\section*{Reaction ensemble acceptance rule}

\subsection*{Premises and conventions}

I consider one reaction in a volume $V$ at temperature $T$, with $\beta=1/kT$. Its stoichiometric coefficients $\nu_i$ are integers, negative for reactants and positive for products, and no species stands on both sides. I write $\nu=\sum_i\nu_i$ and $d_i=|\nu_i|$. The system is closed, so the composition has one free integer $n$:
\begin{equation}
N_i(n)=N_i^{0}+\nu_i n ,\qquad N_i(n)\ge 0 .
\label{eq:comp}
\end{equation}

Translation is classical. I describe a molecule of species $i$ by $x=(s,\omega)$, where $s$ is its position scaled to the unit cube and $\omega$ collects its orientation and classical internal coordinates. An isolated molecule has the partition function
\begin{equation}
q_i(T,V)=V z_i(T).
\label{eq:q}
\end{equation}
The factor $z_i$ contains the momentum integrals, the internal states and the symmetry factor, with energies of all species measured from a common zero. The coordinates $\omega$ of an isolated molecule have a normalised Boltzmann density $p_i(\omega)$. I therefore use the measure $d\lambda_i=p_i(\omega)\,ds\,d\omega$, whose total mass is one.

The energy $U$ contains the interactions between molecules and those with the walls. It contains no energy of an isolated molecule, since that is already in $q_i$. Any internal quantum states are summed in $z_i$, and I assume that $U$ does not depend on them.

\subsection*{The target distribution}

At fixed composition the canonical partition function is
\begin{equation}
Q(n)=\left[\prod_i\frac{q_i^{N_i}}{N_i!}\right]\int e^{-\beta U}\prod_i\prod_{a=1}^{N_i}d\lambda_i(x_{ia}) .
\label{eq:Q}
\end{equation}
The factorials correct for the labels of identical molecules. When the reaction may proceed, the states of every composition in \eqref{eq:comp} belong to the same closed system, so the partition function is $\Xi=\sum_n Q(n)$.

I now drop the labels and let $X$ be the set of molecules, with species and coordinates. Each set corresponds to $\prod_i N_i!$ labelled lists of equal energy. This number cancels the factorials in \eqref{eq:Q}, and the density of $X$ is
\begin{equation}
\pi(X)=\frac{1}{\Xi}\left[\prod_i q_i^{N_i}\right]e^{-\beta U(X)} .
\label{eq:pi}
\end{equation}
Coincident positions have zero measure and do not affect this count.

\subsection*{The trial move}

I attempt a reaction step as follows.
\begin{enumerate}
\item I choose $\xi=+1$ (forward) or $\xi=-1$ (reverse), each with probability $1/2$.
\item For each species with $\nu_i\xi<0$ I choose $d_i$ of its $N_i$ molecules uniformly and remove them. If there are too few, I reject the step and count the old state again.
\item For each species with $\nu_i\xi>0$ I insert $d_i$ molecules, drawn independently from $\lambda_i$: uniform positions, and $\omega$ from $p_i$.
\end{enumerate}

Let $C$ be the consumed species and $D$ the created ones for the chosen $\xi$. A given subset of $d_i$ molecules is selected with probability $1/\binom{N_i}{d_i}$. A given unordered set of $d_i$ inserted molecules can be drawn in $d_i!$ orders, so its density is $d_i!$. The proposal density from the old state $X$ to the new state $Y$ is thus
\begin{equation}
\alpha(X\to Y)=\frac12\prod_{i\in C}\binom{N_i}{d_i}^{-1}\prod_{i\in D}d_i! .
\label{eq:fwd}
\end{equation}
The opposite step starts from $N_i+d_i$ molecules of each species in $D$. It must select the molecules just created and put back those just removed:
\begin{equation}
\alpha(Y\to X)=\frac12\prod_{i\in D}\binom{N_i+d_i}{d_i}^{-1}\prod_{i\in C}d_i! .
\label{eq:rev}
\end{equation}
I divide \eqref{eq:rev} by \eqref{eq:fwd} and use $d!\binom{N}{d}=N!/(N-d)!$:
\begin{equation}
\frac{\alpha(Y\to X)}{\alpha(X\to Y)}
=\prod_{i\in C}\frac{N_i!}{(N_i-d_i)!}\prod_{i\in D}\frac{N_i!}{(N_i+d_i)!}
=\prod_i\frac{N_i!}{(N_i+\nu_i\xi)!} .
\label{eq:alpha}
\end{equation}
The last form holds because $\nu_i\xi=-d_i$ in $C$ and $+d_i$ in $D$. Species with $\nu_i=0$ contribute a factor of one.

\subsection*{Detailed balance}

I require
\begin{equation}
\pi(X)\,\alpha(X\to Y)\,\mathrm{acc}(X\to Y)=\pi(Y)\,\alpha(Y\to X)\,\mathrm{acc}(Y\to X).
\label{eq:db}
\end{equation}
Both sides are densities over the same variables: the molecules kept, those removed and those inserted. No further Jacobian enters. With $\Delta U=U(Y)-U(X)$, equation \eqref{eq:pi} gives
\begin{equation}
\frac{\pi(Y)}{\pi(X)}=\left[\prod_i q_i^{\nu_i}\right]^{\xi}e^{-\beta\Delta U}.
\label{eq:piratio}
\end{equation}
The ratio of the two acceptance probabilities must therefore equal
\begin{equation}
r=\left[\prod_i q_i^{\nu_i}\right]^{\xi}\left[\prod_i\frac{N_i!}{(N_i+\nu_i\xi)!}\right]e^{-\beta\Delta U}.
\label{eq:r}
\end{equation}
The choice $\mathrm{acc}(X\to Y)=\min(1,r)$ does this. The opposite step has the ratio $1/r$. If $r\le1$, the two acceptances are $r$ and $1$; if $r>1$, they are $1$ and $1/r$. Their quotient is $r$ in both cases.

Integrating \eqref{eq:db} over $X$ shows that the reaction step leaves $\pi$ unchanged. Displacement moves that obey detailed balance with $\pi$ at fixed composition leave it unchanged too. I assume that the combined chain is irreducible, so that its time averages converge to averages over $\pi$ for almost every start.

\subsection*{From partition functions to the equilibrium constant}

The standard state of each species is the pure ideal gas at pressure $P^0$. For $N$ ideal molecules $F=-kT\ln(q^N/N!)$, and adding one molecule costs
\begin{equation}
F(N+1)-F(N)=-kT\ln\frac{q_i}{N+1}=-kT\ln\frac{z_iV}{N+1}.
\end{equation}
I let $N$ and $V$ grow at fixed density $N/V=P^0/kT$. The limit is the standard chemical potential
\begin{equation}
\mu_i^0=-kT\ln\frac{z_i kT}{P^0}=-kT\ln\frac{q_i kT}{P^0V}.
\label{eq:mu0}
\end{equation}
The molar reaction free energy is $\Delta G^0=N_{\mathrm A}\sum_i\nu_i\mu_i^0$, and $R=N_{\mathrm A}k$. Hence
\begin{equation}
K^0=e^{-\Delta G^0/RT}=\prod_i\left(\frac{q_i kT}{P^0V}\right)^{\nu_i},
\qquad
\prod_i q_i^{\nu_i}=K^0\left(\frac{P^0V}{kT}\right)^{\nu}.
\label{eq:K}
\end{equation}
Inserting this in \eqref{eq:r} gives the acceptance rule:
\begin{equation}
\boxed{\;\mathrm{acc}=\min\left\{1,\left[K^0\left(\frac{P^0V}{kT}\right)^{\nu}\right]^{\xi}
\prod_i\frac{N_i!}{(N_i+\nu_i\xi)!}\;e^{-\Delta U/kT}\right\}\;}
\label{eq:acc}
\end{equation}

\subsection*{Chemical equilibrium}

Integrating $\pi$ over all coordinates gives the probability of a composition,
\begin{equation}
P(n)=\frac{Q(n)}{\Xi}=\frac{e^{-\beta F(n)}}{\Xi},\qquad F(n)=-kT\ln Q(n).
\end{equation}
At a most probable $n^*$ inside the allowed range, neither neighbour is more probable, so
\begin{equation}
F(n^*)-F(n^*-1)\le 0\le F(n^*+1)-F(n^*).
\label{eq:bracket}
\end{equation}
For a large system I assume that $F=Vf(\rho_1,\rho_2,\dots)$, with $\rho_i=N_i/V$, $f$ continuously differentiable, and corrections whose change in one reaction step vanishes as $V\to\infty$. I also assume that the most probable densities tend to positive limits. One step changes $\rho_i$ by $\nu_i/V$, so both differences in \eqref{eq:bracket} tend to $\sum_i\nu_i\,\partial f/\partial\rho_i$. Since $\mu_i=\partial f/\partial\rho_i$, the bracket closes on
\begin{equation}
\sum_i\nu_i\mu_i=0 .
\end{equation}

\subsection*{Mass action}

Let the molecules not interact with each other, and let species $i$ have a constant wall energy $u_i$ throughout $V$. Then $U=\sum_iN_iu_i$, and the integral in \eqref{eq:Q} equals $e^{-\beta U}$. With \eqref{eq:K},
\begin{equation}
\frac{P(n+1)}{P(n)}=\Gamma\prod_i\frac{N_i!}{(N_i+\nu_i)!},\qquad
\Gamma=K^0\left(\frac{P^0V}{kT}\right)^{\nu}e^{-\beta\sum_i\nu_iu_i}.
\label{eq:Gamma}
\end{equation}
I move the product factorials to the left and sum over $n$. The terms missing at the ends of the range vanish, because there too few molecules are present for the step. This leaves an identity for any system size:
\begin{equation}
\left\langle\prod_{\nu_i>0}\frac{N_i!}{(N_i-d_i)!}\right\rangle
=\Gamma\left\langle\prod_{\nu_i<0}\frac{N_i!}{(N_i-d_i)!}\right\rangle ,
\label{eq:moments}
\end{equation}
where a factor is zero if $N_i<d_i$.

For large $N_i$ the ratio $N_i!/(N_i+\nu_i)!$ tends to $N_i^{-\nu_i}$. At the most probable composition the probability ratio tends to one, so $\prod_iN_i^{\nu_i}=\Gamma$. For an ideal gas with $u_i=0$ and partial pressures $P_i=N_ikT/V$ this becomes
\begin{equation}
\prod_i\left(\frac{P_i}{P^0}\right)^{\nu_i}=K^0 .
\end{equation}

\subsection*{Illustration: a dissociating process gas in a closed pore}

I take a model diatomic process gas, $\mathrm{A_2}\rightleftharpoons2\mathrm{A}$, in a closed cubic pore of a dielectric film. Here $\nu_{\mathrm{A_2}}=-1$, $\nu_{\mathrm A}=2$ and $\nu=1$. The pore has an edge of 20 nm and a temperature of 1000 K, and $P^0$ is 100000 Pa. I assume $\Delta G^0$ to be 25 kJ/mol at this temperature. I also assume flat wall wells throughout the pore, with depths $\varepsilon_{\mathrm{A_2}}$ of 0.10 eV and $\varepsilon_{\mathrm A}$ of 0.15 eV, and no other interactions. All results below belong to this model.

The standard free energy gives $K^0$ as 0.0494, and $P^0V/kT$ is 57.9. A forward step changes the energy by $\Delta U=\varepsilon_{\mathrm{A_2}}-2\varepsilon_{\mathrm A}$, a lowering of 0.200 eV. Its Boltzmann factor is 10.2, and with \eqref{eq:Gamma} I find $\Gamma$ to be 29.2.

The current state has $N_{\mathrm{A_2}}$ equal to 30 and $N_{\mathrm A}$ equal to 40. For the two directions, \eqref{eq:acc} contains
\begin{equation}
r_+=\frac{\Gamma N_{\mathrm{A_2}}}{(N_{\mathrm A}+1)(N_{\mathrm A}+2)},\qquad
r_-=\frac{N_{\mathrm A}(N_{\mathrm A}-1)}{\Gamma(N_{\mathrm{A_2}}+1)} .
\end{equation}
The values are 0.508 for $r_+$ and 1.72 for $r_-$. I accept a proposed dissociation with probability 0.508 and a proposed recombination with probability 1. Both directions are proposed equally often, so the mean drift from this state is towards recombination.

To find where the drift leads, I let $N_t=N_{\mathrm{A_2}}+N_{\mathrm A}/2$, which is conserved, and $\theta=N_{\mathrm A}/(2N_t)$, the dissociated fraction. Mass action, $N_{\mathrm A}^2/N_{\mathrm{A_2}}=\Gamma$, becomes $4N_t\theta^2+\Gamma\theta-\Gamma=0$, with the positive root
\begin{equation}
\theta=\frac{-\Gamma+\sqrt{\Gamma^2+16N_t\Gamma}}{8N_t}.
\end{equation}
This gives 0.3159, below the current fraction of 0.400. Without the wells the same formula gives 0.113, so the wells favour dissociation.

The dissociated fraction $\theta$ is varied in the plot of the two acceptance probabilities, with $N_t$ fixed at 50 and $\Gamma$ at 29.2, and I draw the values at the discrete compositions as continuous curves. Recombination is accepted less often than dissociation at small $\theta$ and more often at large $\theta$, and the curves cross close to the mass-action value. The current state lies to the right of this crossing, where the drift is towards recombination.

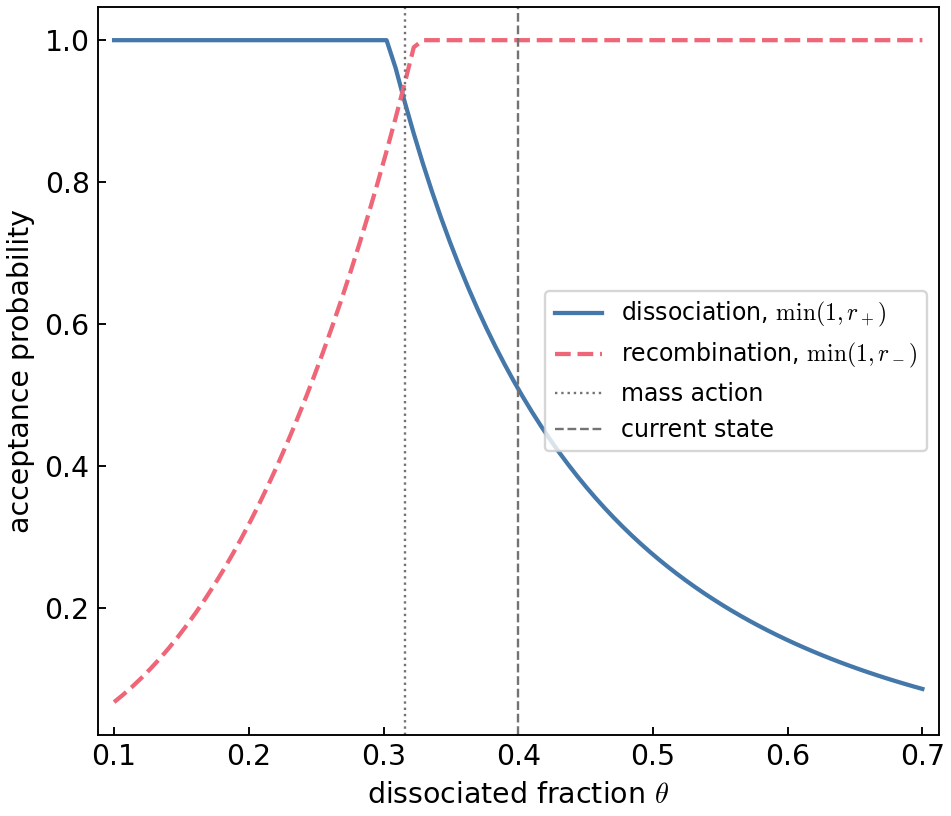

For the finite pore I choose $n=N_{\mathrm A}/2$. Iterating \eqref{eq:Gamma} then yields
\begin{equation}
P(n)\propto\frac{\Gamma^{n}}{(N_t-n)!\,(2n)!},\qquad n=0,1,\dots,N_t .
\end{equation}
The mean of $\theta=n/N_t$ over this distribution is 0.3167. It differs from the mass-action value by 0.24 per cent. The acceptance rule samples the finite-pore distribution, so a converged run of this model has the mean dissociated fraction 0.3167.